# Least-squares mask spectrum through a focus range

## 1. Premises and conventions

- Scalar, monochromatic light of wavelength $\lambda$; one coherent plane wave falls on the mask at normal incidence.
- Thin mask with complex amplitude transmission $m(x)$, free of constraints on its values. Mask coordinates are scaled to the wafer side.
- Aberration-free pupil: amplitude 1 for $|f|\le f_c=\mathrm{NA}/\lambda$, amplitude 0 beyond. The image space has refractive index 1.
- Time factor $e^{-i\omega t}$, spatial harmonics $e^{2\pi i f x}$, defocus $z$ positive along the propagation.
- The target is a field, with amplitude and phase. Its phase is referred to the zero order in each plane $z$, so the common factor $e^{2\pi i z/\lambda}$ is dropped.

A harmonic of frequency $f$ acquires the phase $(2\pi z/\lambda)\sqrt{1-\lambda^2f^2}$. Expanding to first order in $f^2$ and dropping the common phase gives the paraxial defocus factor

$$H(f,z)=e^{-i\pi\lambda z f^2}.$$

Every result below uses this factor.

**Claim.** Average the squared field error uniformly over $-D\le z\le D$ and add a Tikhonov penalty of weight $\alpha>0$ on the mask power. The minimising mask spectrum is

$$M(f)=\frac{T(f)}{1+\alpha}\,\frac{\sin a}{a},\quad a=\pi\lambda D f^2\quad(|f|\le f_c),\qquad M(f)=0\quad(|f|>f_c),$$

where $T(f)$ is the target spectrum and $\sin a/a=1$ at $a=0$.

## 2. A model with five orders

Take a periodic target of period $p$:

$$T(x)=\cos^4\frac{\pi x}{p}=\frac38+\frac12\cos\frac{2\pi x}{p}+\frac18\cos\frac{4\pi x}{p}.$$

Its Fourier coefficients are $t_0=3/8$, $t_{\pm1}=1/4$, $t_{\pm2}=1/16$. The mask gets the same five orders, $m(x)=\sum_{n=-2}^{2}m_n e^{2\pi i n x/p}$, with unknown complex $m_n$.

Setting: i-line, $\lambda=$ 365 nm, NA = 0.45, $D=$ 800 nm, $p=$ 900 nm. The penalty weight is an assumed parameter, $\alpha=$ 0.02.

The cutoff period is $\lambda/\mathrm{NA}=$ 811 nm. It lies between $p/2$ and $p$, so orders 0 and $\pm1$ pass and orders $\pm2$ are blocked. The model thus holds each case of the claim once:

- order 0: passed, with no defocus phase;
- orders $\pm1$: passed, with a defocus phase;
- orders $\pm2$: blocked.

The image field is

$$E(x,z)=m_0+e^{-i\varphi}\left(m_1e^{2\pi i x/p}+m_{-1}e^{-2\pi i x/p}\right),\qquad \varphi=\frac{\pi\lambda z}{p^2}.$$

## 3. Cost function

Define

$$J=\frac1{2D}\int_{-D}^{D}dz\,\frac1p\int_0^p|E-T|^2dx+\frac{\alpha}{p}\int_0^p|m|^2dx .$$

By Parseval's theorem the $x$ integrals become sums over orders, without cross terms:

$$J=|m_0-t_0|^2+\sum_{n=\pm1}\left\langle|e^{-i\varphi}m_n-t_n|^2\right\rangle+\sum_{n=\pm2}|t_n|^2+\alpha\sum_{n=-2}^{2}|m_n|^2 .$$

Here $\langle\cdot\rangle$ is the average over $z$. One average is needed. With $u=z/D$ and $a_1=\pi\lambda D/p^2$,

$$s\equiv\langle e^{\pm i\varphi}\rangle=\frac12\int_{-1}^{1}e^{\pm i a_1u}\,du=\frac{\sin a_1}{a_1}.$$

Since $t_n$ is real, each of the orders $\pm1$ contributes

$$(1+\alpha)|m_n|^2-2s\,t_n\,\mathrm{Re}\,m_n+t_n^2 .$$

## 4. Closed solution

Complete the square:

$$(1+\alpha)\left|m_n-\frac{s\,t_n}{1+\alpha}\right|^2+t_n^2\left(1-\frac{s^2}{1+\alpha}\right).$$

The first term vanishes at the minimum. Order 0 follows with $s\to1$. Orders $\pm2$ contribute $\alpha|m_n|^2+t_n^2$, whose minimum is at $m_n=0$. Hence

$$m_0=\frac{t_0}{1+\alpha},\qquad m_{\pm1}=\frac{s\,t_1}{1+\alpha},\qquad m_{\pm2}=0,$$

$$J_{\min}=\frac{\alpha}{1+\alpha}t_0^2+2t_1^2\left(1-\frac{s^2}{1+\alpha}\right)+2t_2^2 .$$

For $\alpha>0$ each square has a positive coefficient, so the minimum is unique.

| order $n$ | $f/f_c$ | $a$ | focus factor | $t_n$ | $m_n$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 1 | 3/8 | 0.3676 |
| ±1 | 0.901 | 1.133 | 0.7995 | 1/4 | 0.1960 |
| ±2 | 1.80 | – | blocked | 1/16 | 0 |

The ratio $m_1/m_0=s\,t_1/t_0$ does not contain $\alpha$. The penalty scales all passed orders alike; the focus range changes their balance.

## 5. What the focus factor buys

Compare with the nominal mask, designed for $z=0$ alone (the limit $D\to0$). It has the same $m_0$ and $m_{\pm2}$, but $m_{\pm1}^{\rm nom}=t_1/(1+\alpha)$. Inserting it in the completed square gives the extra cost

$$J_{\rm nom}-J_{\min}=\frac{2t_1^2(1-s)^2}{1+\alpha}.$$

Let $Q(z)$ be the squared field error in one plane, averaged over a period. For real $m_1=m_{-1}$,

$$Q(z)=(m_0-t_0)^2+2\left(m_1^2+t_1^2-2m_1t_1\cos\varphi\right)+2t_2^2 .$$

| quantity | focus-range mask | nominal mask |
|---|---|---|
| $Q(0)$ | 0.0137 | 0.00791 |
| $Q(\pm D)$ | 0.127 | 0.149 |
| $\langle Q\rangle$ | 0.0530 | 0.0570 |
| $J$ | 0.0572 | 0.0622 |

The focus-range mask gives up accuracy at $z=0$ and gains it at $\pm D$. The two errors are equal where

$$\cos\varphi_c=\frac{m_1+m_1^{\rm nom}}{2t_1}=\frac{1+s}{2(1+\alpha)},$$

which is at $|z|=\varphi_c\,p^2/(\pi\lambda)=$ 346 nm. From there to $|z|=D$ the focus-range mask has the smaller error.

The plot below shows $Q(z)$ for both masks at $\lambda=$ 365 nm, $p=$ 900 nm, $D=$ 800 nm and $\alpha=$ 0.02; only $z\ge0$ is drawn, since $Q$ is even in $z$. The focus-range mask starts with the larger error at $z=0$, but its error rises more slowly, and beyond the crossing at 346 nm it stays below that of the nominal mask.

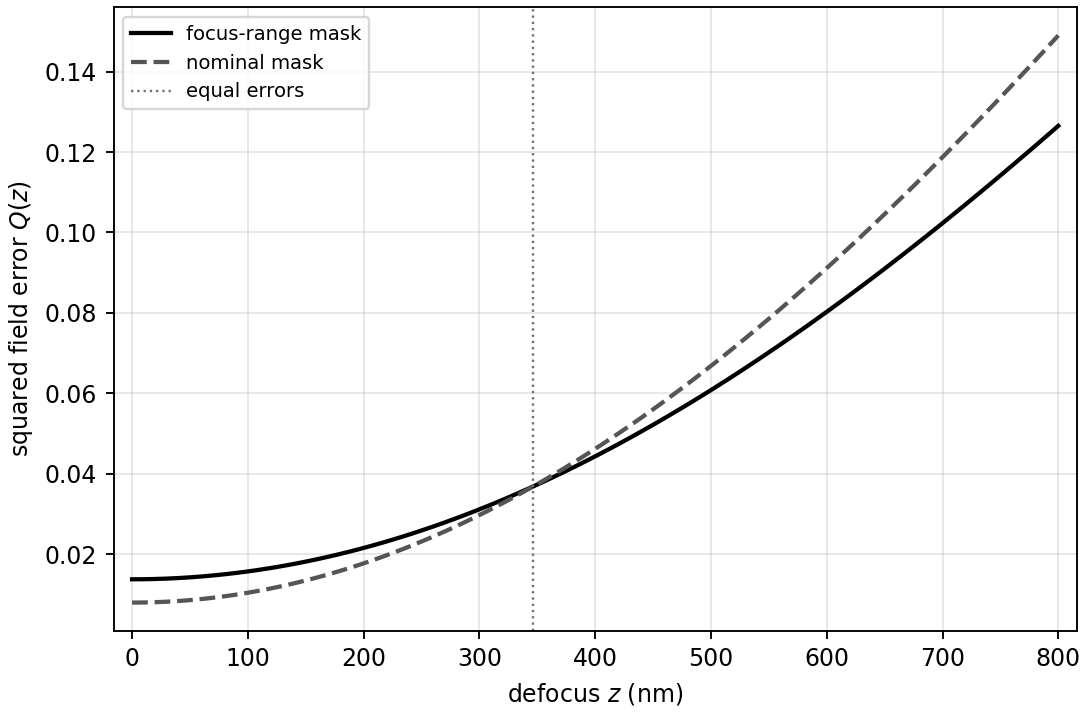

Part of the error cannot be removed by any mask in this model. As $\alpha\to0$, each of the orders $\pm1$ keeps the error $t_1^2(1-s^2)$: one fixed coefficient cannot match a phase that varies with $z$. Each blocked order keeps $t_2^2$.

## 6. The mask in real space

$$m(x)=\frac{1}{1+\alpha}\left(\frac38+\frac{s}{2}\cos\frac{2\pi x}{p}\right).$$

At $x=p/2$ the value is $(3/8-s/2)/(1+\alpha)=$ −0.0243. It is negative because $s>3/4$, so the mask needs a region of phase $\pi$ around $x=p/2$.

As $a_1$ grows from 0 to $\pi$, $s$ falls monotonically from 1 to 0. The negative region closes when $s=3/4$, that is at the half-range $D=$ 901 nm. A wider focus range weakens the first orders until the zero order keeps the transmission non-negative.

## 7. Comparison with the general statement

Let $T(x)$ be square-integrable, with spectrum $T(f)$, possibly complex. Replace the period averages in $J$ by integrals over all $x$. Plancherel's theorem gives

$$J=\int_{|f|\le f_c}\left[\left\langle|HM-T|^2\right\rangle+\alpha|M|^2\right]df+\int_{|f|>f_c}\left[|T|^2+\alpha|M|^2\right]df .$$

The integrands are non-negative, so the order of the $z$ and $f$ integrations is free (Tonelli's theorem). No term couples two frequencies. Each $f$ is therefore a copy of the one-order problem of Section 4. Since $|H|=1$, the passed part at fixed $f$ is

$$(1+\alpha)|M|^2-2\,\mathrm{Re}\left(M^*\langle H^*\rangle T\right)+|T|^2,$$

with minimum at

$$M=\frac{\langle H^*\rangle T}{1+\alpha},\qquad \langle H^*\rangle=\frac1{2D}\int_{-D}^{D}e^{i\pi\lambda zf^2}dz=\frac{\sin a}{a}.$$

Outside the pupil $\alpha|M|^2$ is least at $M=0$. This proves the claim.

For the periodic target, $f$ takes the values $n/p$ and the spectral densities become the coefficients $t_n$ and $m_n$. The general formula then returns the model's solution term by term:

- $f=0$: $a=0$, factor 1;
- $f=\pm1/p$: $a=\pi\lambda D/p^2=a_1$, factor $s$;
- $f=\pm2/p$: outside the pupil, $M=0$.

Two consequences:

- **Sign.** The factor first vanishes at $a=\pi$, where $\lambda Df^2=1$ and the defocus phase sweeps a full turn over the range. Within the pupil $a$ is largest at the edge, where $a=\pi D\,\mathrm{NA}^2/\lambda=$ 1.39. This is below $\pi$, so the factor is positive throughout the pupil and falls to 0.706 at the edge.
- **Role of $\alpha$.** At $\alpha=0$ the cost does not depend on $M$ outside the pupil, and $M$ is undetermined there. The value $M=0$ is then the limit $\alpha\to0^+$.

## 8. Problems

**1. Shifted focus range.** The range is centred at $z_0=$ 200 nm, with the same half-width $D$. Find the first-order coefficients.

*Solution.* The average becomes $\langle H^*\rangle=e^{i\pi\lambda z_0f^2}\sin a/a$. The magnitudes stay the same, and $m_{\pm1}$ acquire the phase $\pi\lambda z_0/p^2=$ 0.283 rad. This phase cancels the defocus phase in the central plane.

**2. Two planes.** Replace the uniform average by the planes $z=\pm D$ with equal weight. Find $m_{\pm1}$.

*Solution.* Now $\langle H^*\rangle=(e^{ia}+e^{-ia})/2=\cos a$. Thus $m_{\pm1}=t_1\cos a_1/(1+\alpha)=$ 0.1040, smaller than the 0.1960 of the uniform average, because all the weight sits at the largest defocus.